A carbon atom has four outer electrons. Suppose they always travel as two pairs. One pair can sit in the 2s orbital with the other in 2p, or both can sit in 2p, leaving 2s empty. Emptying 2s costs 20.4 eV, yet quantum mechanics lets the atom be in a blend of both arrangements, and blending can lower the energy. How much blending is best?

Here are three fixed recipes. The horizontal axis is the strength of the link that moves a pair between 2s and 2p. The height is the energy by which each recipe misses the exact answer, so lower is better.

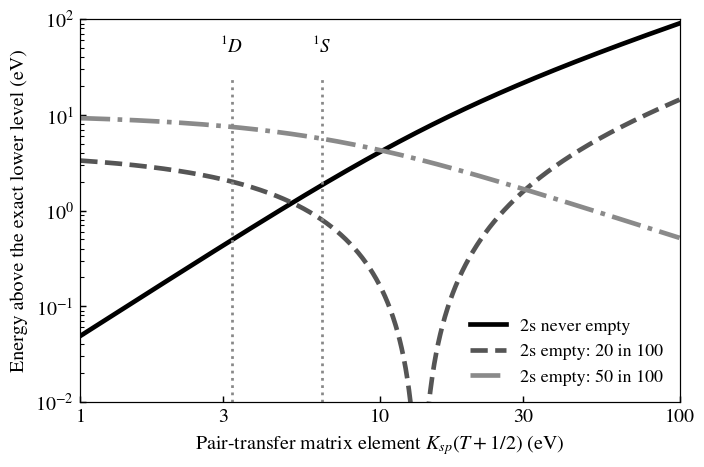

Follow the lowest curve from left to right. The winner changes twice, and every recipe gets its turn. The dashed one even drops out of the frame, at the strength where 20 in 100 is exactly the right blend.

The first change of winner is a matter of bookkeeping. Having 2s empty 20 times in 100 costs a fifth of 20.4 eV, about 4.1 eV. The blend earns back

$$2\sqrt{0.2\times0.8}=0.8$$

times the link strength. Read the strength where the black and dashed curves cross and multiply it by 0.8: cost and earnings balance. For the 50-in-100 recipe, the cost rises to 10.2 eV, while the earnings rise only to 1.0 times the strength. That extra expense pays off only with a very strong link, beyond the crossing at the right.

The dotted lines mark two states of carbon, called $^1D$ and $^1S$. In $^1S$ the three 2p orbitals act in step, which doubles the link strength. That is enough to put the two states on opposite sides of the first crossing, so they favour different recipes.

Now for something odd. In the exact $^1S$ blend, 2s is empty only 7.7 times in 100. That is closer to 0 than to 20, yet at the $^1S$ line the 20-in-100 recipe misses by less than half as much as "never empty".

The reason is the square root. The cost grows in step with the share of empty 2s, but the earnings start much faster. A share of just 1 in 100 costs 0.2 eV and, at the $^1S$ strength of 6.4 eV, earns about 1.3 eV. A recipe that allows no blending gives up this cheapest part of the bargain, while one that blends too much still collects it.

These numbers come from a calculation that gives the four electrons only the 2s and 2p orbitals, so "exact" means exact within that model. Carbon's true lowest state has two unpaired electrons and lies outside this contest.